# Endpoint lag from chamber washout

A fluorine clean removes a silicon film by the overall reaction

$$\mathrm{Si(s)} + 4\,\mathrm{F(g)} \rightarrow \mathrm{SiF_4(g)}.$$

An endpoint detector follows the product $\mathrm{SiF_4}$. Let product formation stop at $t=0$. The chamber still holds product at that instant, so the detector signal outlives the reaction. The quantity sought is the lag $t_{\text{lag}}$: the time from the stop of formation until the signal has fallen to a chosen fraction $f$ of its earlier value, with $0<f<1$.

## 1. Premises and symbols

1. **Well-mixed chamber.** The chamber has a fixed volume $V$. At each instant the product has one number density $n(t)$ throughout it, and the gas leaving has this same density.
2. **Constant pumping speed.** Gas leaves at the constant volumetric rate $S$, measured at chamber pressure and temperature. Any gas drawn off for sampling is counted in $S$.
3. **Constant total pressure and temperature.** A product-free ballast flow is adjusted to hold the total pressure when the reaction stops.
4. **One source, one loss.** Product enters the gas through the reaction, at a rate of $G(t)$ molecules per unit time. It leaves through the outflow. There is no product in the feed, no backflow, no release from the walls after the stop and no loss by further reaction.
5. **Steady state, then an abrupt stop.** Before $t=0$ the rate is $G_0>0$ and the density is steady, both in the chamber and in the sampling line. From $t=0$ on, $G=0$.
6. **Linear, instantaneous detector.** The signal is proportional to the product density at the detector, with zero background. Section 8 relaxes the condition on the background.

At first the detector sits at the chamber itself. The sampling line is added in Section 6.

## 2. Count the molecules

**Predict.** In a short time $dt$, how many product molecules leave the chamber? Write the number down before reading on.

**Answer.** A gas volume $S\,dt$ leaves, and by premise 1 it carries $n$ molecules per unit volume. The number leaving is therefore $nS\,dt$. In the same time the reaction supplies $G\,dt$ molecules. The chamber contains $Vn$ molecules, and $V$ is fixed, so

$$V\,dn = G\,dt - Sn\,dt .$$

Division by $dt$ gives the balance

$$V\frac{dn}{dt} = G(t) - Sn . \tag{1}$$

Each term is a number of molecules per unit time. The total pressure does not appear in the balance, because $S$ is a volumetric rate.

## 3. The value before the stop

**Predict.** Does a larger chamber have a higher steady product density, at the same $G_0$ and $S$?

**Answer.** No. In the steady state $dn/dt=0$, and equation (1) becomes $0=G_0-Sn_0$. Hence

$$n_0=\frac{G_0}{S}. \tag{2}$$

The volume has dropped out. It does set the number of stored molecules, $Vn_0$, which must be pumped away after the stop.

The density just after the stop is needed next. The rate $G$ jumps from $G_0$ to zero, but this does not make $n$ jump. Equation (1) gives $dn/dt$ a finite value on either side of $t=0$, so the change of $n$ over an interval around $t=0$ shrinks to zero with the length of the interval. The decay therefore starts from

$$n(0)=n_0 . \tag{3}$$

## 4. The decay after the stop

For $t>0$ the source is zero. Define the residence time

$$\tau=\frac{V}{S}. \tag{4}$$

Equation (1), divided by $V$, then reads

$$\frac{dn}{dt}=-\frac{n}{\tau}. \tag{5}$$

**Predict.** Immediately after the stop the density falls at the rate $n_0/\tau$. If it kept falling at that rate, the chamber would be free of product at $t=\tau$. Will it be?

**Answer.** No. By equation (5) the rate of fall is proportional to the density that remains, so the fall slows as the product thins out. To find the full curve, multiply equation (5) by $e^{t/\tau}$ and collect both terms on the left:

$$e^{t/\tau}\frac{dn}{dt}+\frac{1}{\tau}e^{t/\tau}n=0 .$$

By the product rule the left side is the derivative of $n\,e^{t/\tau}$:

$$\frac{d}{dt}\left(n\,e^{t/\tau}\right)=0 .$$

The bracket is therefore constant. Equation (3) fixes its value as $n_0$, and so

$$n(t)=n_0e^{-t/\tau},\qquad t\ge 0. \tag{6}$$

At $t=\tau$ the fraction $1/e$, or 0.368, of the initial density remains.

**Check by counting.** The molecules pumped out after the stop must equal those stored at the stop. Equation (6) gives

$$\int_0^\infty S\,n(t)\,dt=Sn_0\int_0^\infty e^{-t/\tau}dt=Sn_0\tau=Vn_0 ,$$

which is the stored number.

**Why $\tau$ is called a residence time.** Of the molecules present at the stop, the fraction leaving between $t$ and $t+dt$ is $nS\,dt/(Vn_0)=e^{-t/\tau}dt/\tau$. Their mean remaining stay is

$$\int_0^\infty t\,\frac{e^{-t/\tau}}{\tau}\,dt=\tau .$$

## 5. The time to reach the threshold

The signal is proportional to $n$, so the ratio of the signal to its earlier value is $n(t)/n_0$. Call the time at which this ratio equals $f$ the washout lag $t_{\text{w}}$. Equation (6) gives

$$e^{-t_{\text{w}}/\tau}=f .$$

Taking the natural logarithm of both sides gives $-t_{\text{w}}/\tau=\ln f$. Since $-\ln f=\ln(1/f)$,

$$\boxed{t_{\text{w}}=\frac{V}{S}\ln\frac{1}{f}} \tag{7}$$

The exponential falls steadily from 1 towards zero, so it passes each $f$ between 0 and 1 once. The lag is thus unique, and it is positive because $1/f>1$.

**Predict.** The threshold is lowered from $f$ to $f/2$. Does the lag double?

**Answer.** No. The new lag is

$$\tau\ln\frac{2}{f}=\tau\ln\frac{1}{f}+\tau\ln 2 .$$

Each halving of the threshold adds the same time, $\tau\ln2$. Three thresholds show the logarithm at work:

| Threshold $f$ | Washout lag divided by $\tau$ |
|---|---|
| 1/2 | 0.693 |
| 1/10 | 2.30 |
| 1/100 | 4.61 |

The last entry is twice the one above it, since $\ln 100=2\ln 10$.

## 6. Add the sampling line

Now let the detector sit at the far end of a line of length $L$ and constant cross-section $A$. Sampled gas flows through it at the constant volumetric rate $Q$, measured at the conditions in the line. The added premise is plug flow: the gas moves at one velocity $u=Q/A$ throughout the line, without mixing along it and without gain or loss of product.

**Predict.** Does the line stretch the decay curve, or does it shift the curve in time?

**Answer.** It shifts the curve. A thin slice of gas that enters the line at time $t'$ keeps its product density and arrives at the detector at $t'+L/u$. The transit delay is

$$t_{\text{d}}=\frac{L}{u}=\frac{AL}{Q}=\frac{V_{\text{line}}}{Q}, \tag{8}$$

where $V_{\text{line}}=AL$ is the volume of the line. The density at the detector at time $t$ is the chamber density at the earlier time $t-t_{\text{d}}$:

$$n_{\text{det}}(t)=n(t-t_{\text{d}}).$$

For $0\le t<t_{\text{d}}$ the arriving gas left the chamber before the stop, so the signal keeps its earlier value. For later times equation (6) applies with the shifted argument:

$$\frac{n_{\text{det}}(t)}{n_0}=
\begin{cases}
1, & 0\le t<t_{\text{d}},\\
e^{-(t-t_{\text{d}})/\tau}, & t\ge t_{\text{d}}.
\end{cases} \tag{9}$$

Setting the second line equal to $f$ gives $t-t_{\text{d}}=\tau\ln(1/f)$. The full lag is

$$\boxed{t_{\text{lag}}=\frac{V}{S}\ln\frac{1}{f}+\frac{V_{\text{line}}}{Q}} \tag{10}$$

**Predict.** The pumping speed $S$ is doubled while $V$, $f$, $V_{\text{line}}$ and $Q$ stay the same. Is the full lag halved?

**Answer.** The first term is halved and the second is unchanged. With a line of non-zero volume, the full lag therefore falls by less than half.

## 7. Replace the abrupt stop by a ramp

A film that clears at different times in different places does not shut off its product source in one step. As a model of this, let the source fall linearly to zero over a time $T$:

$$G(t)=G_0\left(1-\frac{t}{T}\right),\qquad 0\le t\le T .$$

**Predict.** Measured from the end of the ramp, is the washout lag longer or shorter than equation (7) says?

**Answer.** Write $y=n/n_0$. Dividing equation (1) by $Sn_0=G_0$ gives, during the ramp,

$$\tau\frac{dy}{dt}+y=1-\frac{t}{T},\qquad y(0)=1 .$$

Try the straight line $y=1-t/T+c$. Its derivative is $-1/T$, so the left side becomes $-\tau/T+1-t/T+c$. This equals the right side if $c=\tau/T$. The general solution adds a multiple of $e^{-t/\tau}$, and the condition $y(0)=1$ fixes the multiplier as $-\tau/T$:

$$y(t)=1-\frac{t}{T}+\frac{\tau}{T}\left(1-e^{-t/\tau}\right).$$

At the end of the ramp,

$$y(T)=\frac{\tau}{T}\left(1-e^{-T/\tau}\right). \tag{11}$$

Put $a=T/\tau$. Then $1-e^{-a}=\int_0^a e^{-z}dz<a$, so $y(T)<1$. Some product has already been washed out when formation ends.

The derivative $dy/dt=-(1-e^{-t/\tau})/T$ is negative for $t>0$, so $y$ falls throughout the ramp. If $f<y(T)$, the threshold is crossed after the ramp. From then on the source is zero, and the decay starts from $y(T)$ instead of 1. The washout lag after the end of the ramp is

$$t_{\text{end}}=\tau\ln\frac{y(T)}{f}<\tau\ln\frac{1}{f}. \tag{12}$$

It is shorter than the abrupt-stop value. Measured from the start of the ramp, the lag is

$$T+t_{\text{end}}=\tau\ln\frac{1}{f}+\tau\ln\frac{e^{a}-1}{a}.$$

Since $e^a-1=\int_0^a e^z dz>a$, the last term is positive, and this lag is longer than the abrupt-stop value. Equation (7) thus lies between the two. As $T\to0$, $y(T)\to1$ and both lags reduce to equation (7). A plug-flow line adds $t_{\text{d}}$ to each.

## 8. Allow for a constant background

Return to the abrupt stop, and let the detector have a constant background reading. Let $\beta$ be the share of the background in the total reading before the stop, with $0<\beta<1$. The product's share is then $1-\beta$, and for $t\ge t_{\text{d}}$ the total reading divided by its earlier value is

$$\beta+(1-\beta)e^{-(t-t_{\text{d}})/\tau}.$$

**Predict.** The controller waits until this ratio reaches $r$. What happens if $r$ is set below $\beta$?

**Answer.** The threshold is never reached, because the exponential term stays positive. For $\beta<r<1$, setting the ratio equal to $r$ and solving for the exponential gives

$$e^{-(t-t_{\text{d}})/\tau}=\frac{r-\beta}{1-\beta}.$$

The right side is the fraction of the product signal that remains. Equation (10) therefore still holds with

$$f=\frac{r-\beta}{1-\beta}. \tag{13}$$

This $f$ is smaller than $r$, since $r-\beta<r-r\beta$. An unsubtracted background thus lengthens the lag at a given threshold $r$.

## 9. Numerical illustration: a large panel chamber

Take a model panel chamber of volume $V=$ 1.8 m³ with an assumed constant pumping speed $S=$ 0.12 m³/s. Formation stops abruptly from a steady state, the background is zero, and the threshold is $f=$ 0.05. The sampling line is 4 m long with an inner diameter of 25 mm. It carries an assumed plug flow $Q=$ 500 cm³/s, which is included in $S$.

**Predict.** Which will be larger, the washout term or the line delay? Estimate each before reading on.

**Step 1: residence time.** Equation (4) gives $\tau=V/S=$ 15 s.

**Step 2: washout.** The logarithm is $\ln(1/f)=$ 3.00. Equation (7) then gives $t_{\text{w}}=$ 44.9 s.

**Step 3: line delay.** For a circular bore of diameter $d$ the line volume is $\pi d^2L/4=$ 1960 cm³. Division by $Q$ gives $t_{\text{d}}=$ 3.93 s. The washout term is the larger of the two.

**Step 4: full lag.** Equation (10) gives

$t_{\text{lag}}=$ **48.9 s**.

**Step 5: check.** Insert this time into the second line of equation (9). The signal ratio is 0.0500, which is the chosen threshold.

The detector signal first holds its earlier value, then falls parallel to the chamber density and meets the threshold $f=$ 0.05 at the full lag of 48.9 s. Both densities are plotted relative to $n_0$ on a logarithmic scale against the time after the stop, with $\tau=$ 15 s and $t_{\text{d}}=$ 3.93 s held fixed. The horizontal gap between the two falling lines is the line delay.

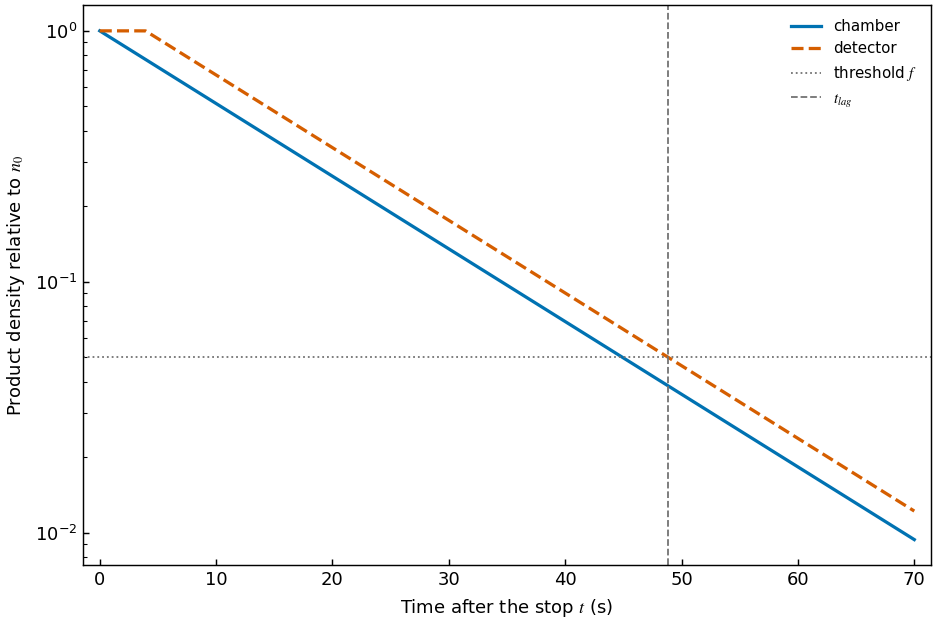

**Step 6: date the end of formation.** Suppose the detector crosses the threshold 240 s after the clean began. Subtracting the full lag places the end of product formation at 191 s on the same clock. The remaining 48.9 s are washout and transit, during which no film is converted to product.